Order independence of isotropic and directional etch steps on an unshadowed surface

An unmasked surface z = h₀(x) is etched by a sequence of isotropic steps and vertical directional steps. Under the premises below, the final surface depends on the sequence through two numbers, the sum R of the isotropic depths and the sum D of the directional depths. This page proves that statement, derives what it implies for roughness, and applies it to a model Al₂O₃ film.

1. Premises and conventions

P1 (geometry). The solid is a homogeneous continuum, uniform along y, so we work in the x–z plane with z pointing up. It is unmasked and deep enough that no step reaches another material. For a surface z = f(x), the vapour region V[f] is the set of points with z ≥ f(x); it includes the surface. We call f admissible if it is defined for all x, is bounded, and obeys

|f(x₁) − f(x₂)| ≤ L |x₁ − x₂|   (1)

for all x₁ and x₂, with a fixed finite slope bound L. An admissible surface may have corners, but it has no vertical walls or overhangs. The initial surface h₀ is admissible.

P2 (isotropic step). A step of depth r removes all solid within distance r of the vapour region present at the start of the step. This is our model of a saturated thermal cycle.

P3 (directional step). Ions travel along −z. A surface point is lit if the vertical ray above it meets no other point of the surface or the solid. Under each lit point, a step of depth d removes a vertical column of length d, whatever the local slope. A plane facet inclined at θ to the horizontal therefore recedes by d cos θ along its normal. The ion dose per unit facet area is also proportional to cos θ, so this premise amounts to a removed volume per ion that is independent of the angle of incidence.

P4 (no memory). The depth of each step is a fixed positive number, independent of position and of the steps that came before. Nothing else moves the surface: there is no redeposition, surface diffusion or etching by reflected ions.

2. Dilation

The dilation, or Minkowski sum, E ⊕ G of two sets of points is the set of all vector sums e + g with e in E and g in G. Vector addition is commutative and associative, and so

E ⊕ G = G ⊕ E,   (E ⊕ G) ⊕ H = E ⊕ (G ⊕ H).   (2)

We need two families of sets. B(r) is the closed disc of radius r centred on the origin. S(d) is the vertical segment from the origin down to (0, −d). For zero depth each reduces to the origin, and dilation by it changes nothing.

The proof shows that each step is a dilation by one of these sets at any place in the sequence, and then uses (2) to rearrange the sequence.

3. An isotropic step keeps the surface admissible

A point lies within distance r of the closed set V[f] if and only if it is a point of V[f] plus a vector of length at most r. By P2, the step therefore turns V[f] into V[f] ⊕ B(r).

To find the new surface, take a point (x, z) and look at the vertical line at x + u, with |u| ≤ r. On that line the disc of radius r centred on (x, z) reaches up to the height z + √(r² − u²). The disc meets the vapour on that line if and only if this height is at least f(x + u). The point belongs to the new vapour region if this happens for some u. Hence

V[f] ⊕ B(r) = V[g],   g(x) = min over |u| ≤ r of [f(x + u) − √(r² − u²)].   (3)

The minimum exists because the bracket is continuous on a closed, bounded interval. The new surface is thus again the graph of a function.

This function is bounded. Suppose m ≤ f ≤ M. The square root is at most r, which gives g ≥ m − r, and the choice u = 0 gives g ≤ M − r.

It also obeys (1). Let u₂ be a minimiser in (3) at x₂, and use it as a trial value at x₁:

g(x₁) ≤ f(x₁ + u₂) − √(r² − u₂²)
≤ f(x₂ + u₂) + L |x₁ − x₂| − √(r² − u₂²)
= g(x₂) + L |x₁ − x₂|.

Exchanging x₁ and x₂ gives the opposite bound. So g is admissible with the same L, and an isotropic step creates no overhang.

4. A directional step is a dilation too

On an admissible surface each vertical line crosses the surface once, with vapour above the crossing. Every surface point is therefore lit, and by P3 the step turns f into f − d. Subtracting a constant preserves boundedness and (1), so f − d is admissible.

A point (x, z) belongs to V[f] ⊕ S(d) if and only if z + t ≥ f(x) for some t between 0 and d. The choice t = d is the most favourable, so the condition is z ≥ f(x) − d. Thus

V[f] ⊕ S(d) = V[f − d].   (4)

The initial surface is admissible, and both kinds of step preserve admissibility. By induction, every intermediate surface of every sequence is admissible and fully lit. Equations (3) and (4) therefore apply at every step.

5. Steps of one kind merge

For two discs,

B(r₁) ⊕ B(r₂) = B(r₁ + r₂).   (5)

By the triangle inequality, a vector of length at most r₁ plus one of length at most r₂ has length at most r₁ + r₂. The left side is therefore contained in the right. Conversely, a vector p of length at most r₁ + r₂ is the sum of r₁p/(r₁ + r₂), which lies in B(r₁), and r₂p/(r₁ + r₂), which lies in B(r₂). The right side is therefore contained in the left.

For two segments,

S(d₁) ⊕ S(d₂) = S(d₁ + d₂),   (6)

because t₁ + t₂ runs over the whole interval from 0 to d₁ + d₂ as t₁ runs from 0 to d₁ and t₂ from 0 to d₂.

6. The result

Take any finite sequence of n steps, and let Kᵢ be the disc or segment of step i. By sections 3 and 4, the final vapour region is V[h₀] ⊕ K₁ ⊕ … ⊕ Kₙ. By (2) we may gather all the discs together and all the segments together. By (5) and (6) they merge into one disc and one segment:

V[h] = V[h₀] ⊕ B(R) ⊕ S(D).   (7)

Here R is the sum of the isotropic depths and D is the sum of the directional depths. Applying (3) and then (4), and writing s = x + u, gives the final surface:

h(x) = min over |s − x| ≤ R of [h₀(s) − √(R² − (x − s)²)] − D.   (8)

The sums R and D do not change when the steps are permuted. Under P1 to P4, every order of the same steps therefore gives the same surface: the boundary of the initial vapour region dilated by a disc of radius R and a vertical segment of length D. The proof requires neither small slopes nor small steps, and it covers surfaces with corners.

7. Consequences for roughness

In (8), D is an additive constant. Any measure of roughness that is unchanged by a vertical shift is therefore independent of D. This includes the peak-to-valley height W = max h − min h and the root-mean-square (rms) deviation σ from the mean height.

Now let h₀ be periodic with period λ. The bracket in (8) is never below min h₀ − R, and it takes that value when s = x is a lowest point of h₀. The trial value s = x also gives an upper bound at every x. Hence

min h = min h₀ − R − D,   h(x) ≤ h₀(x) − R − D.   (9)

The lowest point descends by R + D and every other point by at least as much, so W cannot grow.

For R ≥ λ/2 there is a further bound. Every x lies within λ/2 of a lowest point of h₀. Using that point as the trial s in (8) gives h(x) ≤ min h₀ − √(R² − λ²/4) − D. Subtracting min h from (9) leaves

W ≤ R − √(R² − λ²/4),   (10)

whatever the initial amplitude.

8. A sinusoidal surface

Take h₀(x) = A cos kx with A > 0 and k = 2π/λ, so that L = Ak, and let R > 0. By symmetry it suffices to treat the half period 0 ≤ x ≤ λ/2, from crest to valley. Reflections in the crests and valleys map any s outside this half period to a point inside it with the same h₀ and no greater distance from x. A minimiser of (8) can therefore be sought inside it.

Write q(s) = −Ak sin ks for the initial slope. The derivative of the bracket in (8) with respect to s is

q(s) − (x − s)/√(R² − (x − s)²).

It tends to −∞ at s = x − R and to +∞ at s = x + R, so the minimiser lies between these ends, where the derivative vanishes. Solving gives x − s = Rq/√(1 + q²), and the square root in (8) then equals R/√(1 + q²). The final surface consists of points x = X(s), z = Z(s) with

X(s) = s + Rq/√(1 + q²),
Z(s) = A cos ks − R/√(1 + q²) − D.   (11)

Differentiation gives

dX/ds = 1 − (R/ρ) cos ks/(1 + q²)^(3/2),   dZ/ds = q dX/ds,   (12)

where ρ = 1/(Ak²) is the initial radius of curvature of the crest.

With c = cos ks and a = Ak, the factor multiplying R/ρ is c/[1 + a²(1 − c²)]^(3/2). Its derivative with respect to c is (1 + a² + 2a²c²)/[1 + a²(1 − c²)]^(5/2), which is positive. Since c falls along the half period, dX/ds rises steadily from 1 − R/ρ at the crest to 1 + R/ρ at the valley. Also X(0) = 0 and X(λ/2) = λ/2.

For R ≤ ρ, X increases over the whole half period, and we set s* = 0. For R > ρ, X first becomes negative and then returns through zero at a single point s* between 0 and λ/2, given by

s* = RAk sin ks*/√(1 + A²k² sin² ks*).   (13)

In both cases each x with 0 < x ≤ λ/2 corresponds to a single s between s* and λ/2, which must be the minimiser. By continuity the crest height is Z(s*). By (12) the final slope is q(s), which is nowhere positive on this interval, so the surface descends from crest to valley. For R > ρ the crest is a corner, with slopes of magnitude |q(s*)| on its two sides.

Subtracting Z(λ/2) = −A − R − D from Z(s*) gives

W = A(1 + cos ks*) + R[1 − 1/√(1 + q(s*)²)].   (14)

The mean height ⟨h⟩ and the rms roughness follow by changing the variable from x to s:

⟨h⟩ = (2/λ) ∫ Z (dX/ds) ds,   σ² = (2/λ) ∫ (Z − ⟨h⟩)² (dX/ds) ds,   (15)

with both integrals running from s* to λ/2.

9. Numerical illustration: a blanket Al₂O₃ film

We model a rough blanket Al₂O₃ film as a solid obeying P1 to P4. Its surface is a sinusoid with an assumed amplitude A = 2 nm and an assumed period λ = 20 nm. A thermal cycle has an assumed isotropic depth r = 0.1 nm, and a directional cycle has an assumed vertical depth d = 0.3 nm. All the results below belong to this model.

Initially W = 4 nm, σ = 1.41 nm, L = 0.628 and ρ = 5.07 nm. We apply 200 thermal cycles and 50 directional cycles in three orders:

(a) all thermal cycles first;
(b) all directional cycles first;
(c) repeated groups of four thermal cycles and one directional cycle.

After the first 125 cycles, the three orders have accumulated different totals. Equations (9), (13) and (14) give the following states, with the valley depth measured from the initial mean plane:

(a) R = 12.5 nm, D = 0, valley depth 14.5 nm, W = 2.91 nm;
(b) R = 7.5 nm, D = 15.0 nm, valley depth 24.5 nm, W = 3.77 nm;
(c) R = 10.0 nm, D = 7.5 nm, valley depth 19.5 nm, W = 3.33 nm.

After the last cycle, all three have R = 20.0 nm and D = 15.0 nm, and by (7) their surfaces coincide. Since R > ρ, the crests are corners. Equation (13) gives s* = 7.69 nm, and the slope on either side of a crest has magnitude 0.417, below the bound L.

The valleys lie 37.00 nm below the initial mean plane and the crests lie 34.96 nm below it. The peak-to-valley height is W = 2.04 nm, within the bound of 2.68 nm from (10). By (15) the mean height has dropped by 36.33 nm, more than R + D = 35.0 nm, and the rms roughness has fallen to σ = 0.607 nm.

The thermal cycles alone would give the same W and σ. Wherever they stand in the sequence, the directional cycles lower the final profile by 15.0 nm and leave its shape unchanged.

The number of cycles completed runs along the horizontal axis of the figure, which follows W from (14) through the three orders for A = 2 nm, λ = 20 nm and r = 0.1 nm, with the growth of R in order (c) spread evenly over each group. In every order W stays at 4 nm until R exceeds ρ = 5.07 nm and the crests become corners, and from then on it falls only as thermal cycles are added. The three curves separate on the way but meet at W = 2.04 nm after all 250 cycles.

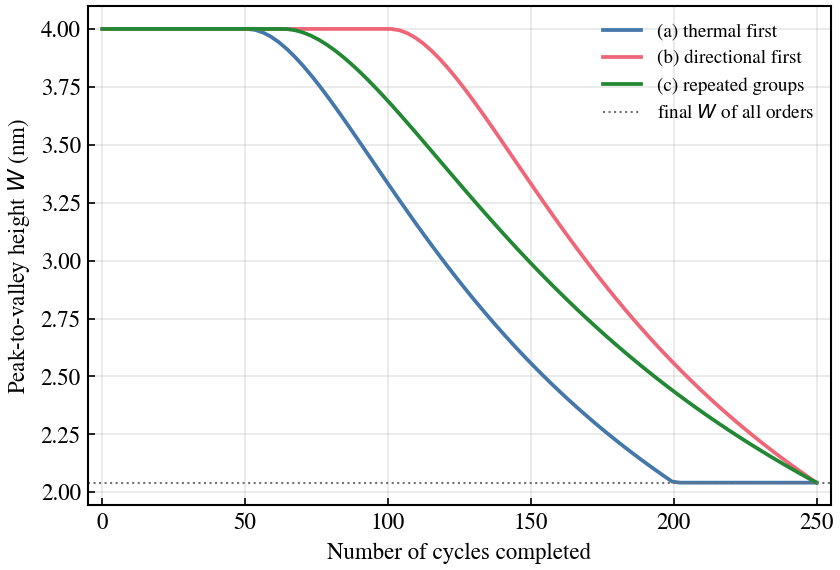

